# Euler–Maruyama Brownian dynamics in a harmonic well

## The model and the claim

**Student:** The Euler–Maruyama step takes its drift from the force and its noise from the Einstein relation. If both ingredients are right, why should it sample the wrong distribution?

**Lecturer:** Fix the model first. A cation and an anion, standing for a Na⁺Cl⁻ contact pair, move at temperature $T$ in a continuum solvent that stands for water. We take their motion to be overdamped, with constant diffusion coefficients $D_+$ and $D_-$ and independent random forces. Their separation $r$ then diffuses with $D=D_++D_-$, and the Einstein relation gives the mobility $\mu=D/k_BT$.

Define the free energy $W(r)$ so that the equilibrium density of $r$ is proportional to $e^{-W/k_BT}$; the geometric factor $r^2$ is thereby included in $W$. Let the contact minimum lie at $r_0$, and put $x=r-r_0$. The model replaces $W$ by $\tfrac12kx^2$ with $k>0$ and lets $x$ range over the whole real line. Its equation of motion is

$$dx=-\mu kx\,dt+\sqrt{2\mu k_BT}\,dB, \tag{1}$$

where $B$ is a standard Wiener process. The Boltzmann distribution of this well is Gaussian, with mean zero and variance $s^2=k_BT/k$.

**Student:** And the scheme holds the force at its initial value for the whole of a time step $h>0$.

**Lecturer:** Yes, and applied to $x$ it reads

$$x_{n+1}=x_n-\mu kh\,x_n+\sqrt{2\mu k_BTh}\,R_n, \tag{2}$$

where the $R_n$ are independent standard Gaussian numbers, independent also of $x_0$. Introduce the abbreviations

$$a=\mu kh,\qquad \lambda=1-a,\qquad b^2=2\mu k_BTh=2as^2,$$

so that $x_{n+1}=\lambda x_n+bR_n$. The number $a$ is the step in units of the relaxation time $\tau=1/(\mu k)$.

Call the scheme stable if the mean and variance of $x_n$ approach finite limits that do not depend on the start. I claim that it is stable if and only if $\mu kh<2$, and that its stationary variance is then

$$\sigma^2=\frac{k_BT/k}{1-\mu kh/2}. \tag{3}$$

We shall derive this once from the trajectories and once from the transition probability.

## First route: summing the kicks along a trajectory

**Student:** I can do it in one line. Square the update, average, and demand the same variance before and after. That gives $\sigma^2=\lambda^2\sigma^2+b^2$.

**Lecturer:** Your line presupposes that a stationary variance exists. For $a>2$ its solution is negative, and for $a<2$ it does not yet show that a run approaches that value. So solve the recursion. Two steps give $x_2=\lambda^2x_0+b(\lambda R_0+R_1)$, and by induction

$$x_n=\lambda^nx_0+b\sum_{j=0}^{n-1}\lambda^jR_{n-1-j}. \tag{4}$$

Each kick is multiplied by $\lambda$ once for every later step. Let angle brackets denote the average over the noise and the start, and let $x_0$ have a finite variance $v_0$. Since each $R_n$ has mean zero,

$$\langle x_n\rangle=\lambda^n\langle x_0\rangle .$$

Now subtract the mean from (4), square and average. The products of $x_0$ with a kick drop out because the two are uncorrelated. The double sum over kicks collapses to its diagonal because $\langle R_iR_j\rangle=\delta_{ij}$. The variance after $n$ steps is therefore

$$v_n=\lambda^{2n}v_0+b^2\sum_{j=0}^{n-1}\lambda^{2j}. \tag{5}$$

**Student:** So everything depends on a geometric series with ratio $\lambda^2$.

**Lecturer:** Yes. For $0<a<2$ we have $|\lambda|<1$. The mean then tends to zero, the term containing $v_0$ disappears, and the series converges. With $1-\lambda^2=a(2-a)$ its limit gives

$$\sigma^2=\frac{b^2}{1-\lambda^2}=\frac{2as^2}{a(2-a)}=\frac{s^2}{1-a/2},$$

which is (3). The finite sum also gives the approach to that limit:

$$v_n-\sigma^2=\lambda^{2n}(v_0-\sigma^2).$$

For $a\ge2$ we have $\lambda^2\ge1$, so every term of the series is at least one. Then $v_n\ge nb^2$, which grows without bound.

**Student:** I object to excluding $a=2$. There $\lambda=-1$, so the drift reflects $x$ through the minimum without enlarging it.

**Lecturer:** The mean does stay bounded there. But a reflection removes none of the variance, while each kick adds $b^2$. Equation (5) becomes $v_n=v_0+nb^2$, and there is no limit.

**Student:** Then I would put the boundary at $a=1$. Beyond it the drift overshoots the minimum.

**Lecturer:** For $1<a<2$ the mean changes sign at every step, whereas the mean of (1) decays as $e^{-t/\tau}$ with a fixed sign. Each overshoot is nevertheless smaller than the displacement that caused it, so the scheme is stable by our definition. Stability says that the limits exist; their values are a separate matter.

**Student:** Then show me which term makes the variance too large.

**Lecturer:** From (5), one step changes the variance by

$$v_{n+1}-v_n=-2a(v_n-s^2)+a^2v_n .$$

The first term on the right vanishes at the Boltzmann variance. The second is the variance of the drift displacement $-ax_n$, and it is positive. The two balance at a variance above $s^2$.

For comparison, integrate (1) over one step without freezing the force. The old position is multiplied by $e^{-a}$, and the accumulated noise has variance

$$2\mu k_BT\int_0^h e^{-2(h-t)/\tau}\,dt=s^2\left(1-e^{-2a}\right).$$

With these in place of $\lambda$ and $b^2$, the ratio $b^2/(1-\lambda^2)$ equals $s^2$ for every $h$. The bias therefore comes from freezing the force during the step.

## Second route: detailed balance of the transition density

**Student:** I want a check that uses neither the solution (4) nor the series.

**Lecturer:** Then follow a probability density. Given $x$, the next position $x'$ is Gaussian with mean $\lambda x$ and variance $b^2$, so its density is

$$p(x'|x)=\frac{1}{\sqrt{2\pi b^2}}\exp\left[-\frac{(x'-\lambda x)^2}{2b^2}\right]. \tag{6}$$

The density of the position evolves by

$$\rho_{n+1}(x')=\int p(x'|x)\,\rho_n(x)\,dx, \tag{7}$$

where this integral and those below run over the real line. We look for a density $\rho_*$ that obeys detailed balance:

$$p(x'|x)\,\rho_*(x)=p(x|x')\,\rho_*(x'). \tag{8}$$

Integrating (8) over $x$ and using the normalisation of $p$ shows that such a density is unchanged by (7).

**Student:** But nothing in the scheme enforces detailed balance. It has no acceptance test.

**Lecturer:** That is why we must test whether (8) has a solution. In the ratio of the forward to the backward density the prefactors cancel. The terms in $xx'$ cancel too, because

$$(x'-\lambda x)^2-(x-\lambda x')^2=(1-\lambda^2)(x'^2-x^2).$$

Inserting $1-\lambda^2=a(2-a)$ and $b^2=2ak_BT/k$ gives

$$\frac{p(x'|x)}{p(x|x')}=\exp\left[-\frac{k_h(x'^2-x^2)}{2k_BT}\right],\qquad k_h=k\left(1-\frac a2\right).$$

This is a function of $x'$ divided by the same function of $x$. Equation (8) is therefore solved by

$$\rho_*(x)\propto\exp\left[-\frac{k_hx^2}{2k_BT}\right]. \tag{9}$$

It can be normalised if and only if $k_h>0$, that is, $a<2$. It is then a Gaussian of variance $\sigma^2=k_BT/k_h$, which is (3) again. The scheme obeys detailed balance for the Boltzmann distribution of a softer well.

**Student:** Now you have done what you faulted me for. You have found a stationary state without showing that a run reaches it.

**Lecturer:** We need the relaxation spectrum for that. Take $0<a<2$ and write $\rho_n=\rho_*g_n$. By (8), equation (7) becomes $g_{n+1}=Pg_n$, where

$$(Pg)(x)=\int p(x'|x)\,g(x')\,dx'.$$

Put $y=x/\sigma$, and define the Hermite polynomials $\mathrm{He}_m$ by the generating function

$$G(z,y)=e^{zy-z^2/2}=\sum_{m=0}^{\infty}\frac{z^m}{m!}\,\mathrm{He}_m(y).$$

Thus $\mathrm{He}_0=1$, $\mathrm{He}_1=y$ and $\mathrm{He}_2=y^2-1$. They are orthogonal with weight $\rho_*$, have squared norms $m!$, and are complete among the functions that are square integrable with that weight.

Under (6), the new value $y'$ has mean $\lambda y$ and variance $b^2/\sigma^2=1-\lambda^2$. The Gaussian average of $e^{zy'}$ is then $\exp[z\lambda y+z^2(1-\lambda^2)/2]$, so

$$PG(z,y)=e^{\lambda zy-\lambda^2z^2/2}=G(\lambda z,y).$$

Comparing powers of $z$ gives the eigenvalues:

$$P\,\mathrm{He}_m=\lambda^m\,\mathrm{He}_m. \tag{10}$$

**Student:** To use those you must apply $P$ to an infinite expansion term by term.

**Lecturer:** The Cauchy–Schwarz inequality gives $(Pg)^2\le P(g^2)$. Averaging this with the stationary weight $\rho_*$ shows that $P$ does not increase the norm, which permits the step. Suppose that $\int\rho_0^2/\rho_*\,dx$ is finite, and expand $g_0=\sum_mc_m\mathrm{He}_m$. Normalisation fixes $c_0=1$, and (10) multiplies each $c_m$ by $\lambda^m$ per step. The squared distance from the stationary density is

$$\chi_n^2=\int\frac{(\rho_n-\rho_*)^2}{\rho_*}\,dx=\sum_{m\ge1}m!\,c_m^2\lambda^{2mn}\le\lambda^{2n}\chi_0^2 .$$

It tends to zero because $|\lambda|<1$. Orthogonality also gives $\langle x_n\rangle=\sigma c_1\lambda^n$ and $\langle x_n^2\rangle=\sigma^2(1+2c_2\lambda^{2n})$, which tend to $0$ and $\sigma^2$. That proves stability.

**Student:** A run that starts from one definite separation has a delta function for $\rho_0$, and your integral diverges.

**Lecturer:** Begin counting one step later. The density is then a Gaussian of variance $b^2\le\sigma^2$. In the exponent of $\rho_1^2/\rho_*$ the coefficient of $x^2$ is $-1/b^2+1/(2\sigma^2)$, which is negative, so the integral converges.

**Student:** One gap remains. For $a\ge2$ you have excluded a density that obeys detailed balance. There might be a stationary density that violates it.

**Lecturer:** Use the characteristic function $\phi_n(q)=\int e^{iqx}\rho_n(x)\,dx$. The Fourier transform of (7) is

$$\phi_{n+1}(q)=e^{-b^2q^2/2}\,\phi_n(\lambda q).$$

Choose any $q_0>0$, and let $M_n$ be the supremum of $|\phi_n(q)|$ over $|q|\ge q_0$. When $|\lambda|\ge1$, the argument $\lambda q$ lies in that same range, so $M_{n+1}\le e^{-b^2q_0^2/2}M_n$. Hence $\phi_n(q)\to0$ for every $q\ne0$.

A stationary characteristic function would thus vanish for all $q\ne0$. That is impossible, since it is continuous and equals one at $q=0$. Nor can the second moment stay below some constant $C$. The inequality $\cos u\ge1-u^2/2$ would then give $\operatorname{Re}\phi_n(q)\ge1-Cq^2/2$ for all $n$, contradicting the decay at small $q$. The scheme is therefore unstable for $a\ge2$.

## The size of the bias

**Student:** Both routes give (3). But if I stay inside the stability limit, why should I care?

**Lecturer:** Because the relative excess of the variance is

$$\varepsilon=\frac{\sigma^2}{s^2}-1=\frac{a}{2-a}=\frac a2+\frac{a^2}{2(2-a)}. \tag{11}$$

Its leading term is $\mu kh/2$, so the bias is of first order in $h$. At half the stability limit the variance is already doubled, and it diverges as $a$ approaches 2. By (9), a free-energy profile obtained as $-k_BT\ln\rho_*$ has the curvature $k_h$, which is too low by the fraction $a/2$.

For the model pair take $T$ = 300 K and the assumed parameters $D_+$ = 1 nm²/ns, $D_-$ = 2 nm²/ns and $k$ = 20 N/m. The model then has a Boltzmann width $s$ = 14.4 pm, a relaxation time $\tau$ = 69.0 fs and a stability limit $2\tau$ = 138 fs. Four stable steps give these values:

| $h$ (fs) | $a$ | $\sigma$ (pm) | $\varepsilon$ (%) |
|---|---|---|---|
| 2 | 0.0290 | 14.5 | 1.47 |
| 10 | 0.145 | 14.9 | 7.81 |
| 50 | 0.724 | 18.0 | 56.8 |
| 100 | 1.45 | 27.4 | 263 |

To keep the excess at or below a tolerance $\varepsilon_0$, solve (11) for the step:

$$h\le2\tau\,\frac{\varepsilon_0}{1+\varepsilon_0}.$$

A tolerance of 1% requires a step of at most 1.37 fs in this model.

The excess of the variance first grows in proportion to the step, then rises above its leading term $a/2$ and diverges at the stability limit of 138 fs. The figure shows (11) and that term against $h$ on logarithmic axes, for the model pair with $\tau$ = 69.0 fs, and marks the four steps of the table. The curve crosses the tolerance of 1% at a step about 100 times smaller than the limit, so a stable step can be far from an accurate one.

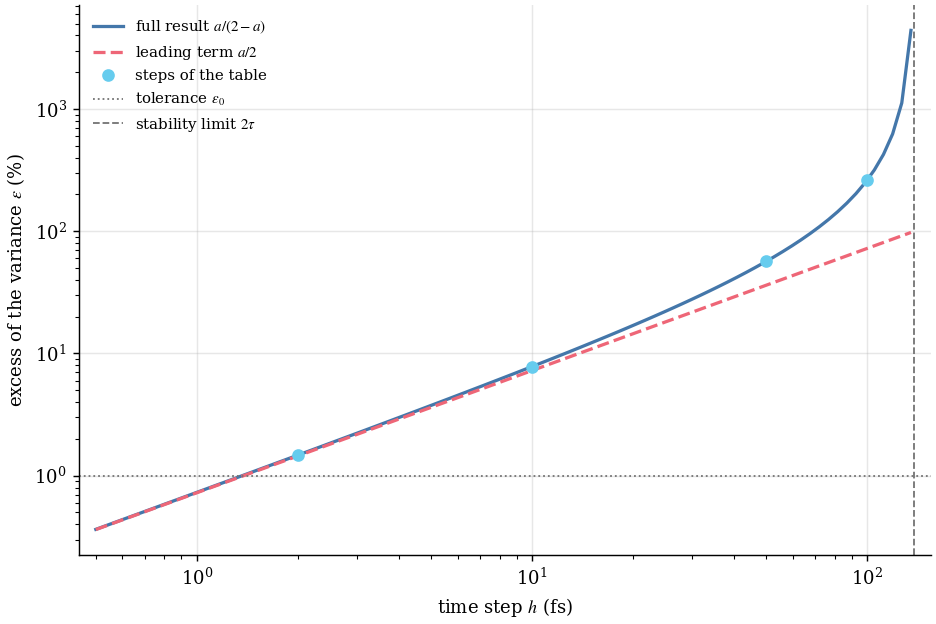

**Student:** The statistical error of a finite run could hide that bias.

**Lecturer:** We can bound that error. Let $S$ be the average of $x_n^2$ over $N$ steps of a stationary run, so that $\langle S\rangle=\sigma^2$ for every $N$. Since $x^2-\sigma^2=\sigma^2\mathrm{He}_2(y)$, equation (10) gives the covariance $2\sigma^4\lambda^{2l}$ for two squares $l$ steps apart. These covariances are nonnegative, so extending their sum to all lags in both directions gives an upper bound:

$$\operatorname{Var}S\le\frac{2\sigma^4}{N}\,\frac{1+\lambda^2}{1-\lambda^2}.$$

For a run of 10 ns with $h$ = 10 fs, the standard error is at most 0.387% of $s^2$. The bias of 7.81% is more than ten times larger. Lengthening the run lowers the bound as $N^{-1/2}$ and leaves the bias unchanged.

## What each route assumes

**Student:** The routes agree, but they start from the same update. Which premises do they share?

**Lecturer:** Both take overdamped motion in one coordinate on the whole real line, a linear restoring force, a constant mobility, a constant temperature and a fixed step. Equation (3) is a statement about that model of the contact minimum. The parabola has no barrier, so the model contains no dissociation of the pair.

**Student:** What does the first route need beyond that?

**Lecturer:** It needs a start of finite variance, and kicks that have mean zero and unit variance and are uncorrelated with each other and with the start. It uses linearity to write $x_n$ as the weighted sum (4). It makes no use of the shape of the noise distribution, and it delivers the mean and the variance.

**Student:** Then I could replace the Gaussian numbers by independent signs, $R_n=\pm1$ with equal probability.

**Lecturer:** You would keep both the stability limit and (3), but you would lose (9). At $a=1$ the update becomes $x_{n+1}=\pm b$. The variance is $b^2=2s^2$, as (3) requires, while the distribution consists of two points.

**Student:** And if I keep Gaussian kicks but let them be correlated?

**Lecturer:** Then the off-diagonal terms of the double sum survive. Take $R_n=(\xi_n+\xi_{n+1})/\sqrt2$, with independent standard Gaussian numbers $\xi_n$. Each kick still has unit variance, but neighbouring kicks have covariance $1/2$. For $0<a<2$, equation (4) gives the limiting variance

$$b^2\sum_{j=0}^{\infty}\left(\lambda^{2j}+\lambda^{2j+1}\right)=(1+\lambda)\,\sigma^2=2s^2 .$$

This is twice the Boltzmann value however small the step, so the premise of uncorrelated kicks cannot be dropped.

**Student:** So the second route assumes more about the noise.

**Lecturer:** It does. It needs kicks that are independent of the past, so that the process is Markovian and (7) holds. It needs them to be Gaussian, so that the transition density is (6). Its convergence proof uses the completeness of the Hermite polynomials and a finite $\chi^2$, either at the start or after one step. In return it delivers the whole stationary density, its reversibility, and the eigenvalues that gave our error bound.

**Student:** Does it need linearity as well? I could form the ratio of forward and backward densities for any force.

**Lecturer:** For a force $f(x)$ the mean of the next position is $x+\mu hf(x)$, and the same subtraction of squares gives

$$\ln\frac{p(x'|x)}{p(x|x')}=\frac{(x'-x)\,[f(x)+f(x')]}{2k_BT}+\frac{\mu h\,[f(x')^2-f(x)^2]}{4k_BT}.$$

Detailed balance requires this to equal $\ln\rho_*(x')-\ln\rho_*(x)$, so its sum around any closed loop of positions must vanish. Take $f=-kx-\gamma x^3$ with $\gamma>0$, and the loop $0\to\ell\to2\ell\to0$ with $\ell>0$. The second term cancels around the loop, and so does the linear part of the first. The cubic part leaves

$$\frac{\gamma\ell^4\,(-1-9+16)}{2k_BT}=\frac{3\gamma\ell^4}{k_BT}\ne0 .$$

For this anharmonic well no density satisfies (8). Linearity thus enters the first route through the superposition of kicks, and the second through the existence of a solution to detailed balance.